# Transfer of substrate relief to the surface of a spun resist film

## Statement and conventions

A Newtonian resist solution of density $\rho$, viscosity $\mu$ and surface tension $\gamma$ covers a substrate that rotates at angular speed $\omega$. Near the radius $r$, let $x$ point radially outward and $z$ point away from the substrate. The substrate carries a shallow relief with zero mean,

$$z=s(x)=\mathrm{Re}\,(\hat s\,e^{ikx}),\qquad k=2\pi/\lambda>0,$$

and the liquid surface lies at $z=h+\eta(x)$, with $\eta=\mathrm{Re}\,(\hat\eta\,e^{ikx})$. Here $h$ is the mean wet thickness, so the local thickness is $H=h+\eta-s$. The centrifugal force per volume is

$$f=\rho\omega^2 r .$$

The result is

$$\frac{\hat\eta}{\hat s}=\frac{1}{1-iN},\qquad \left|\frac{\hat\eta}{\hat s}\right|=\frac{1}{\sqrt{1+N^2}},\qquad N=\frac{\gamma h k^3}{3\rho\omega^2 r}. \tag{1}$$

A ratio of one means that the surface copies the relief; a ratio of zero means that the surface is flat. The phase of $\hat\eta/\hat s$ is $+\arctan N$, so the surface profile is displaced towards the rotation axis by $\arctan(N)/k$.

Both derivations treat $f$ as uniform over one wavelength, which requires $kr\gg1$. Inertia, the Coriolis force, evaporation, gravity and the drag of the gas are left out. The gas pressure is set to zero.

## First derivation: flux balance in a thin film

**Velocity and flux.** For $kh\ll1$ the pressure is uniform across the film, and the balance of forces along $x$ is

$$\mu\,\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial x}-f .$$

For small slopes the capillary pressure is $p=-\gamma\eta''$, where a prime on $\eta$ means $d/dx$. The driving force per volume is therefore

$$G=f-\frac{\partial p}{\partial x}=f+\gamma\eta''' .$$

With no slip at the substrate and no shear stress at the surface, and with $\tilde z=z-s$ measured from the substrate,

$$u=\frac{G}{\mu}\left(H\tilde z-\frac{\tilde z^2}{2}\right).$$

Integration from $\tilde z=0$ to $H$ gives the flux per width,

$$q=\frac{H^3}{3\mu}\left(f+\gamma\eta'''\right). \tag{2}$$

**Linearisation.** Insert $H=h+(\eta-s)$ and keep first-order terms. The flux is $q=q_0+q_1$, with $q_0=fh^3/(3\mu)$ and

$$q_1=\frac{h^3}{3\mu}\left[\frac{3f}{h}(\eta-s)+\gamma\eta'''\right]. \tag{3}$$

The first term is the extra centrifugal flow where the film is thick. The second is the flow driven by gradients of capillary pressure.

**Quasi-steady balance.** Conservation of volume for the perturbation reads $\partial\eta/\partial t+\partial q_1/\partial x=0$, since the relief is fixed to the substrate. In the quasi-steady state the time derivative is dropped, so $ik\hat q_1=0$. As $k\neq0$, the amplitude $\hat q_1$ vanishes:

$$\frac{3f}{h}(\hat\eta-\hat s)+\gamma(ik)^3\hat\eta=0 .$$

Because $(ik)^3=-ik^3$, division by $3f/h$ gives

$$\hat\eta\left(1-\frac{i\gamma hk^3}{3f}\right)=\hat s .$$

With $f=\rho\omega^2r$ this is equation (1), and the modulus follows from $|1-iN|=\sqrt{1+N^2}$. The viscosity has cancelled, because it divides both contributions to the flux.

**Approach to the quasi-steady state.** Equation (3) also shows when the time derivative may be dropped. Define $c=fh^2/\mu$. At frozen $h$,

$$\frac{d\hat\eta}{dt}=-ikc\left[(1-iN)\hat\eta-\hat s\right].$$

For a surface that is initially flat, the solution is

$$\hat\eta(t)=\frac{\hat s}{1-iN}\left[1-e^{-kc(N+i)t}\right].$$

The transient decays at the rate $kcN$. Meanwhile the mean film thins, because its flux grows with radius:

$$-\frac{dh}{dt}=\frac1r\frac{\partial}{\partial r}\left(r\,\frac{\rho\omega^2r\,h^3}{3\mu}\right)=\frac{2\rho\omega^2h^3}{3\mu}.$$

The relative thinning rate is $2c/(3r)$. The ratio of the two rates is

$$\Lambda=\frac{kcN}{2c/(3r)}=\frac{3krN}{2}. \tag{4}$$

For an extended periodic relief and an arbitrary initial surface, the quasi-steady premise is $\Lambda\gg1$. The amplitude ratio then follows the current value of $h$.

## Second derivation: Stokes flow over a wavy wall

This route does not use the flux law (2) or a pressure that is uniform across the film. It solves the two-dimensional Stokes equations for arbitrary $kh$ and takes the long-wave limit at the end.

**Base flow and perturbation.** Over a flat wall the velocity is

$$U(z)=\frac f\mu\left(hz-\frac{z^2}{2}\right),$$

with $U'(0)=fh/\mu$, $U(h)=fh^2/(2\mu)$, $U'(h)=0$ and $U''=-f/\mu$. The base pressure is zero. Write the perturbation with a stream function $\phi(z)e^{ikx}$, so that the velocity amplitudes are

$$\hat u=\phi',\qquad \hat w=-ik\phi .$$

Primes on $\phi$ and $U$ mean $d/dz$. The curl of the Stokes equation removes the pressure and the uniform force, leaving

$$\left(\frac{d^2}{dz^2}-k^2\right)^2\phi=0 .$$

**Boundary conditions.** They are transferred from the displaced boundaries to $z=0$ and $z=h$ at first order.

1. No flow through the wall: $\phi(0)=0$.
2. No slip at $z=s$: $\phi'(0)=-fh\hat s/\mu$.
3. The steady surface is a streamline, $\hat w=ikU(h)\hat\eta$: $\phi(h)=-fh^2\hat\eta/(2\mu)$.
4. No shear stress at the surface: $\phi''(h)+k^2\phi(h)=f\hat\eta/\mu$.
5. Normal stress balances surface tension: $-\hat p+2\mu\hat w'=-\gamma k^2\hat\eta$.

The force balance along $x$ gives $ik\hat p=\mu(\phi'''-k^2\phi')$. Inserting $\hat p$ from condition 5, with $\hat w'=-ik\phi'$, yields

$$\phi'''(h)-3k^2\phi'(h)=\frac{i\gamma k^3\hat\eta}{\mu}.$$

**Scaled problem.** Set

$$Z=kz,\qquad K=kh,\qquad \phi=\frac{fh}{\mu k}F(Z),\qquad \beta=\frac{\gamma k}{fh}=\frac{3N}{K^2}.$$

The solution that satisfies condition 1 is

$$F=a\sinh Z+bZ\cosh Z+dZ\sinh Z .$$

With $S=\sinh K$ and $C=\cosh K$, the remaining conditions become

$$\begin{aligned}
a+b&=-\hat s,\\
aS+bKC+dKS&=-\tfrac12K\hat\eta,\\
aS+b(S+KC)+d(C+KS)&=\frac{\hat\eta}{2K},\\
aC+bKS+dKC&=-\tfrac12i\beta\hat\eta .
\end{aligned}$$

**Elimination.** Subtract the second line from the third:

$$bS+dC=\frac{(1+K^2)\hat\eta}{2K}.$$

The fourth line is $aC+K(bS+dC)=-\tfrac12i\beta\hat\eta$, hence

$$a=-\frac{\hat\eta}{2C}\left(1+K^2+i\beta\right).$$

Now eliminate $d$ from the second line. Since $C^2-S^2=1$,

$$bC+dS=\frac bC+\frac{(1+K^2)S\hat\eta}{2KC},$$

and inserting $a$ leaves

$$b=\frac{\hat\eta}{2}\left(\frac{i\beta S}{K}-C\right).$$

The first line, $\hat s=-(a+b)$, then gives

$$\frac{\hat s}{\hat\eta}=\frac12\left[C+\frac{1+K^2}{C}\right]-\frac{i\beta}{2}\left[\frac SK-\frac1C\right].$$

Replacing $\beta$ by $3N/K^2$ produces

$$\frac{\hat\eta}{\hat s}=\frac{1}{A(K)-iN\,B(K)}, \tag{5}$$

$$A=\frac12\left(\cosh K+\frac{1+K^2}{\cosh K}\right),\qquad
B=\frac{3(\sinh K\cosh K-K)}{2K^3\cosh K}.$$

**Long-wave limit.** Expansion of the hyperbolic functions gives

$$A=1+\frac{K^2}{2}+O(K^4),\qquad B=1-\frac{3K^2}{10}+O(K^4).$$

For $K\to0$ at fixed $N$, both factors tend to one and equation (5) becomes equation (1).

## Millimetre-scale chip steps under a thick resist

Consider a model film with assumed density 1000 kg/m³, assumed surface tension 0.03 N/m and mean wet thickness 40 µm. It spins at 50 rad/s, and the relief lies at radius 40 mm. The table compares equation (1) with the Stokes result (5).

| Period $\lambda$ (mm) | $kh$ | $N$ | Ratio, eq. (1) | Ratio, eq. (5) | $\Lambda$, eq. (4) |
|---|---|---|---|---|---|
| 0.5 | 0.503 | 7.94 | 0.125 | 0.134 | 5980 |
| 1 | 0.251 | 0.992 | 0.710 | 0.705 | 374 |
| 2 | 0.126 | 0.124 | 0.992 | 0.985 | 23.4 |

The amplitude ratio equals $1/\sqrt2$ at $N=1$, that is, at the period

$$\lambda_c=2\pi\left(\frac{\gamma h}{3\rho\omega^2r}\right)^{1/3},$$

which is 0.997 mm for this film. Longer periods are copied more fully, and shorter ones are levelled more strongly. At fixed material and speed, $\lambda_c$ grows as $h^{1/3}$ and falls as $r^{-1/3}$, so a given relief is levelled less far from the axis.

The comparison of equation (1) with the Stokes result (5) is plotted against the period, with density 1000 kg/m³, surface tension 0.03 N/m, $h=$ 40 µm, $\omega=$ 50 rad/s and $r=$ 40 mm held fixed. Both curves rise from a nearly flat surface at short periods to nearly complete copying at long ones, and they pass close to $1/\sqrt2$ at $\lambda_c$. They stay close together over the whole range shown.

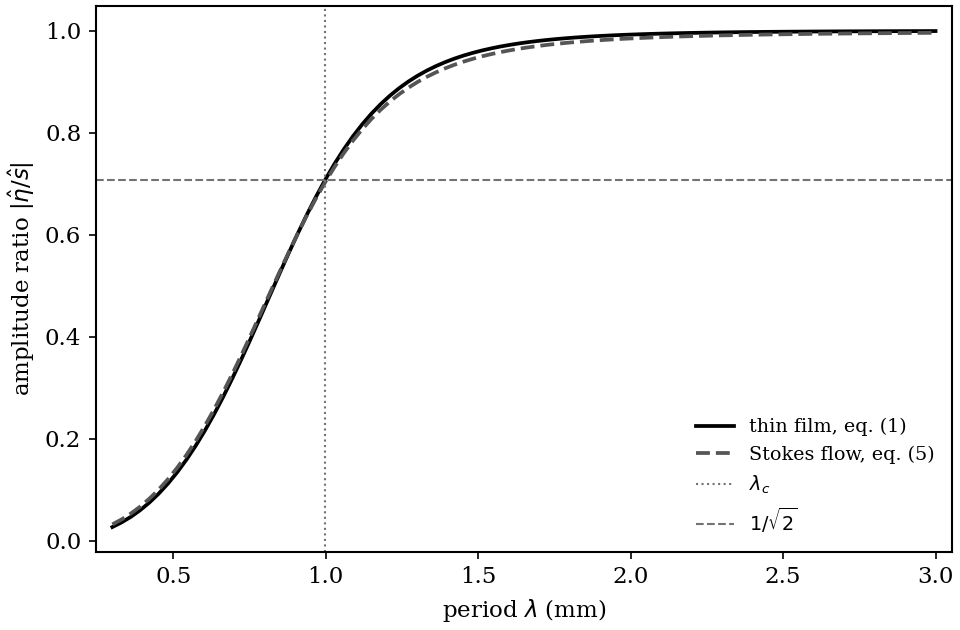

Now let neighbouring chips alternate in height by $\pm a$ about the mean, with two chip widths per period $\lambda$. The Fourier series of this square profile contains odd harmonics $n$ with amplitudes $4a/(n\pi)$. Keep the first two of them as a smooth model of the steps:

$$s=\frac{4a}{\pi}\left(\sin kx+\frac13\sin3kx\right).$$

The problem is linear, so each harmonic is transferred separately. The third has wavenumber $3k$ and hence the parameter $27N$.

For $\lambda=$ 2 mm and $a=$ 1 µm, equation (1) gives these amplitudes:

| Harmonic | Relief (µm) | Surface (µm) | Ratio |
|---|---|---|---|
| First | 1.27 | 1.26 | 0.992 |
| Third | 0.424 | 0.121 | 0.286 |

The third harmonic is reduced by a larger factor than the first. The surface therefore retains the height difference between chips better than the steepness of the transition. The first harmonic of the surface is displaced towards the axis by 39.3 µm.

## What each route assumes

**Both routes** assume:

- a Newtonian liquid with uniform viscosity and surface tension, without evaporation;
- slow flow, so that inertia and the Coriolis force can be dropped;
- relief along the radial direction, with $kr\gg1$;
- shallow relief, $|\hat s|\ll h$ and $k|\hat s|\ll1$;
- a quasi-steady surface, for which equation (4) gives the criterion $\Lambda\gg1$.

**The flux balance** additionally assumes $kh\ll1$ from the start. This permits a pressure that is uniform across the film and a parabolic velocity profile at each position. In return, the same flux law supplies the decay of transients.

**The Stokes derivation** imposes no condition on $kh$ until its last step. It retains the vertical velocity, the viscous normal stress and the variation of pressure across the film. It takes the surface to be steady from the start and thus supplies no decay rate. Its factors $A$ and $B$ give the corrections to equation (1) at finite $kh$.

**Gravity** can be restored in the flux balance. For a film on the upper side of a horizontal substrate, the pressure gains the term $\rho g(h+\eta-z)$. The bracket in equation (3) then gains $-\rho g\eta'$, and

$$N\;\to\;N\left(1+\frac{\rho g}{\gamma k^2}\right).$$

With $g=$ 9.81 m/s², the added fraction $\rho g/(\gamma k^2)$ is 0.0331 at the period of 2 mm. Gravity thus assists surface tension in levelling, and its relative contribution grows as $\lambda^2$.